CORNER EXPONENTS AND TWO-TERMINAL RESISTANCE OF A HALL PLATE

1. Premises and conventions

A flat, homogeneous conducting sheet lies in the xy plane. J is the sheet current density (current per width), E the in-plane electric field, ẑ the unit normal. Premises:

(a) Steady state: div J = 0, curl E = 0, E = −∇φ.
(b) Local linear law with constant ρ > 0 and ρ_H:
  E = ρ J + ρ_H ẑ×J, so ρ_yx = ρ_H = −ρ_xy.
(c) Contacts are equipotentials. At insulating edges the normal component of J is zero.
(d) The dissipated power is finite, and the fields are continuous up to the boundary except at corners.

The Hall angle θ is defined by tan θ = ρ_H/ρ, |θ| < π/2. Since ẑ×J is J turned by +90°, (b) says that E is J turned anticlockwise by θ and multiplied by ρ/cos θ. Inverted:

  J = (cos θ/ρ) Rot(−θ) E.  (1)

Here Rot(−θ) is the clockwise rotation by θ. In components,

  J_x = (cos θ/ρ)(cos θ E_x + sin θ E_y),
  J_y = (cos θ/ρ)(−sin θ E_x + cos θ E_y).

Hence div J = (cos θ/ρ)(cos θ div E + sin θ curl_z E). With (a), div E = 0, so

  ∇²φ = 0.

The Hall angle has left the differential equation and remains in the boundary condition. The power density is J·E = (cos²θ/ρ)|E|².

2. The corner as an oblique-derivative problem

Let the corner have interior angle β, 0 < β ≤ 2π, with polar coordinates r, a centred on it. The contact is the ray a = 0, with φ = 0 there; the insulating edge is a = β. Equation (1) holds equally for the components along r and a, so J_a = 0 at a = β reads

  cos θ (1/r) ∂φ/∂a = sin θ ∂φ/∂r at a = β.  (2)

This fixes a derivative of φ in a direction oblique to the edge.

Write φ = Re Ω with Ω = φ + iψ analytic in z = r e^{ia}. The Cauchy–Riemann equation ∂ψ/∂r = −(1/r) ∂φ/∂a turns (2) into

  ∂/∂r (sin θ φ + cos θ ψ) = 0, that is, Im(e^{iθ}Ω) = constant.

Because cos θ ≠ 0, a constant added to ψ makes this constant zero. The conditions are now

  a = 0: Ω imaginary;  a = β: e^{iθ}Ω real.

Set s₀ = (π/2 − θ)/β and Q = Ω z^{−s₀}. On a = 0, Q is imaginary. On a = β, Ω has phase −θ (mod π) and z^{−s₀} has phase −(π/2 − θ), so Q has phase −π/2 (mod π) and is again imaginary.

The variable ζ = z^{π/β} maps the wedge near its tip to a half-disc. By Schwarz reflection, −iQ continues to a single-valued analytic function in the punctured disc. It has a Laurent series with real coefficients c_n, and therefore

  Ω = i Σ c_n z^{s_n},  φ = −Σ c_n r^{s_n} sin(s_n a),
  s_n = (π/2 − θ + nπ)/β, n any integer.

Finite power selects the allowed n. Since |E| = |dΩ/dz|, and terms with different n are orthogonal over 0 < a < β,

  ∫|E|² dA = β Σ s_n² c_n² ∫ r^{2s_n − 1} dr.

Convergence at r = 0 requires s_n > 0 wherever c_n ≠ 0. As |θ| < π/2, this means n ≥ 0. The lowest allowed term is

  φ ~ r^{(π/2 − θ)/β}  (anticlockwise through the metal: contact, then edge).  (3)

A mirror reflection exchanges the order of the two sides and reverses the sign of ẑ×J, hence of θ:

  φ ~ r^{(π/2 + θ)/β}  (anticlockwise: edge, then contact).  (4)

If the coefficient of the lowest term is nonzero, E diverges when the exponent is below 1.

3. The rectangle: which corners diverge

Take 0 < x < L, 0 < y < W, with contacts at x = 0 and x = L and insulating edges at y = 0 and y = W. Each corner has β = π/2, so the exponents of φ are 1 ∓ 2θ/π.

At (L, 0) the metal fills the directions from π/2 (contact) to π (edge): case (3). At (0, W) it fills those from −π/2 (contact) to 0 (edge): case (3) again. The corners (0, 0) and (L, W) belong to case (4). That the leading coefficients are nonzero follows from the full solution.

Let f = E_x − iE_y. It is analytic, because div E and curl E vanish. On the contacts E_y = 0, so f is real. On the insulating edges J is along x and E is turned from it by θ, so f has phase −θ (mod π).

Map the upper half-plane of a variable s to the rectangle by the Schwarz–Christoffel integral

  z = ℓ ∫₀^s dt / √[t(1 − t)(1 − mt)], 0 < m < 1, ℓ > 0.

The points s = 0, 1, 1/m, ∞ go to (0, 0), (L, 0), (L, W), (0, W). With t = sin²χ on the first side,

  L = 2ℓ K(m), K(m) = ∫₀^{π/2} dχ/√(1 − m sin²χ).

The substitution (6) below, taken at p = 0, gives W = 2ℓ K(1 − m). So m is fixed by

  L/W = K(m)/K(1 − m).

The right side rises continuously from 0 to ∞ as m goes from 0 to 1, so each L/W has one m.

Put p = θ/π and

  f = C e^{−iθ} s^p (1 − ms)^p (1 − s)^{−p}, C > 0,  (5)

with each power positive on 0 < s < 1 and continued through the upper half-plane. Check the phases:

• Bottom, 0 < s < 1: phase −θ.
• Right contact, 1 < s < 1/m: 1 − s has acquired phase −π, its power contributes +θ, total 0.
• Top, s > 1/m: 1 − ms contributes −θ, total −θ.
• Left contact, s < 0: s has phase +π and contributes +θ, total 0.

All boundary conditions hold. Near s = 0, 1 and 1/m the distance r from the corner is proportional to the square root of the distance in s; for s → ∞, r ∝ |s|^{−1/2}. Then (5) gives, with nonzero coefficients,

  |E| ∝ r^{−2θ/π} at (L, 0) and (0, W),
  |E| ∝ r^{+2θ/π} at (0, 0) and (L, W).

For θ > 0 the field diverges at the first, diagonally opposite pair; for θ < 0 at the second. The power is finite because 4|θ|/π < 2.

The solution is unique for a given voltage. The difference of two solutions has φ = 0 on both contacts and no normal current at the edges. Its power equals the boundary integral of −φ J·n, which is zero; small arcs around the corners contribute nothing in the limit, since there φ|J|r vanishes at least as fast as r^{2σ}, where σ > 0 is the exponent in (3) or (4) that belongs to the corner. So its E vanishes.

4. Two-terminal resistance

The voltage is V = ∫E_x dx along the bottom, where E_x = |f| cos θ. The current is I = ∫J_x dy along the right contact, where (1) gives J_x = (cos²θ/ρ)|f|. Define

  A(m) = ∫₀¹ s^{p−1/2} (1 − s)^{−p−1/2} (1 − ms)^{p−1/2} ds.

Then V = Cℓ cos θ A(m). The current contains the same integrand, with 1 − s replaced by s − 1, over 1 < s < 1/m. Substitute

  s = [1 − (1 − m)u]/m,  (6)

so that s − 1 = (1 − m)(1 − u)/m, 1 − ms = (1 − m)u and |ds| = (1 − m)du/m. All prefactors cancel, and the integral becomes A(1 − m). Therefore

  R = V/I = (ρ/cos θ) A(m)/A(1 − m).  (7)

Evaluate A. With (q)_n = q(q + 1)…(q + n − 1) and (q)_0 = 1, the binomial series is

  (1 − ms)^{p−1/2} = Σ (1/2 − p)_n mⁿsⁿ/n!.

All terms are positive, so it may be integrated term by term. The beta integral and Γ(1/2 + p)Γ(1/2 − p) = π/cos(πp) = π/cos θ give

  A(m) = (π/cos θ) H(m), H(m) = Σ (1/2 − p)_n (1/2 + p)_n mⁿ/(n!)².

A form without endpoint singularities follows from y(x) = cos(2p arcsin x)/√(1 − x²). Differentiation shows

  (1 − x²)y″ − 3xy′ + (4p² − 1)y = 0.

Since y is even and y(0) = 1, insert y = Σ b_n x^{2n} with b₀ = 1:

  b_{n+1}/b_n = (n + 1/2 − p)(n + 1/2 + p)/[(n + 1)(n + 1/2)],
  b_n = (1/2 − p)_n (1/2 + p)_n/[n! (1/2)_n].

Set x = √m sin χ and integrate over χ. The series converges uniformly because |x| ≤ √m < 1. With ∫₀^{π/2} sin^{2n}χ dχ = (π/2)(1/2)_n/n!, the result is (π/2)H(m). Hence

  R = (ρ/cos θ) S(m)/S(1 − m),
  S(m) = ∫₀^{π/2} cos[(2θ/π) arcsin(√m sin χ)] / √(1 − m sin²χ) dχ.  (8)

Consequences:

• θ = 0: S = K, so R = ρL/W.
• Square, m = 1/2: R = ρ/cos θ = √(ρ² + ρ_H²).
• θ → π/2 at fixed L/W and fixed ρ_H > 0: the numerator in S tends uniformly to cos[arcsin(√m sin χ)] = √(1 − m sin²χ), so S(m) and S(1 − m) both tend to π/2. As ρ/cos θ = ρ_H/sin θ,

  R → ρ_H = |ρ_xy|.

Formula (8) is even in θ, so R → |ρ_xy| also for θ → −π/2.

5. Illustration: a high-mobility graphene plate on boron nitride

Model the graphene as a sheet obeying (a)–(d), on a boron nitride support that carries no current. Assumed parameters are a hole density n = 10¹² cm⁻² and a mobility μ = 50000 cm²/(V s). The field B = 0.8 T points along +ẑ; the plate has L = 40 μm and W = 20 μm.

For holes of charge e and drift velocity v, the Drude force balance E + v×B = v/μ with J = nev gives

  ρ = 1/(neμ) = 125 Ω,
  ρ_H = B/(ne) = 499 Ω.

Thus tan θ = μB = 4.00 and θ = 76.0°.

Corners: φ varies as r to the power 0.156 at (L, 0) and (0, W), and as r to the power 1.84 at the other two. At the first pair |E| ∝ r^{−2θ/π} with 2θ/π = 0.844; a tenfold reduction of r multiplies this leading field by 6.98.

Resistance: L/W = 2.00 requires m = 0.9706. Equation (8) then gives

  R = 649 Ω,  R/ρ_H = 1.30.

At zero magnetic field the same model plate has R = ρL/W = 250 Ω.

The resistance curves of three plate shapes close in on the line ρ_H as the field grows. They show R from (8) against B on logarithmic axes for L/W = 2, 1 and 1/2, with n = 10¹² cm⁻² and μ = 50000 cm²/(V s) held fixed. At low field they level off at separate values ρL/W, so there the shape of the plate sets the resistance.

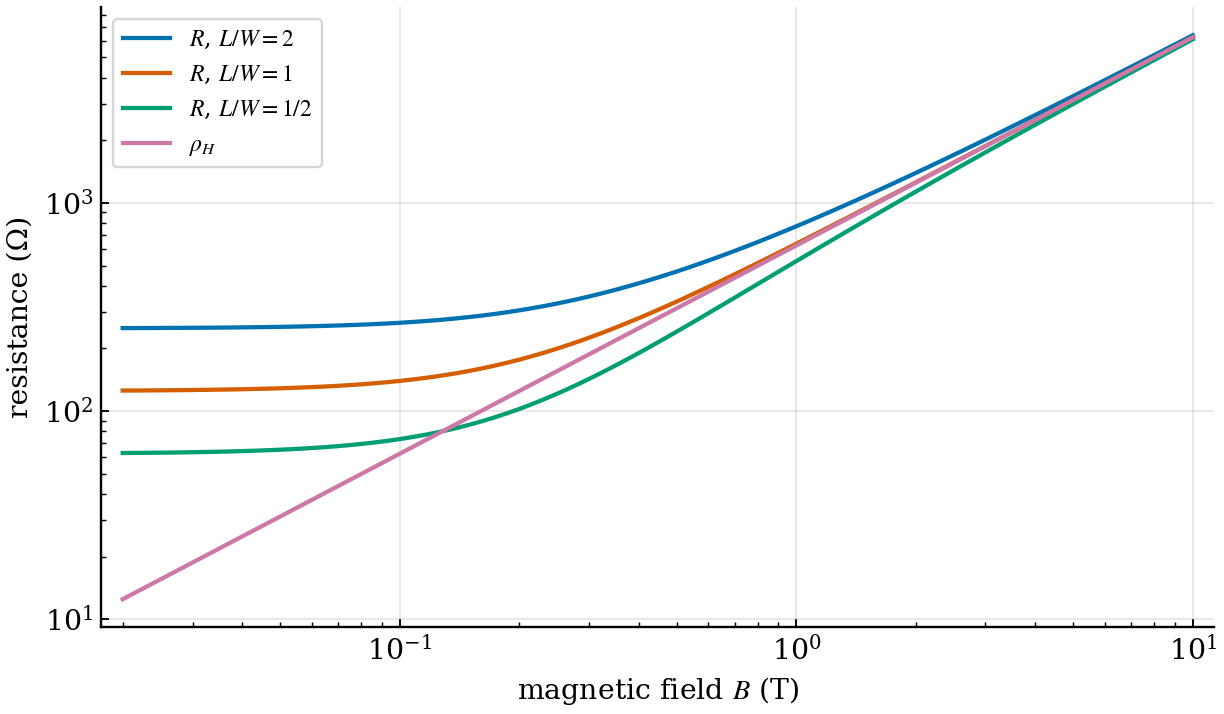

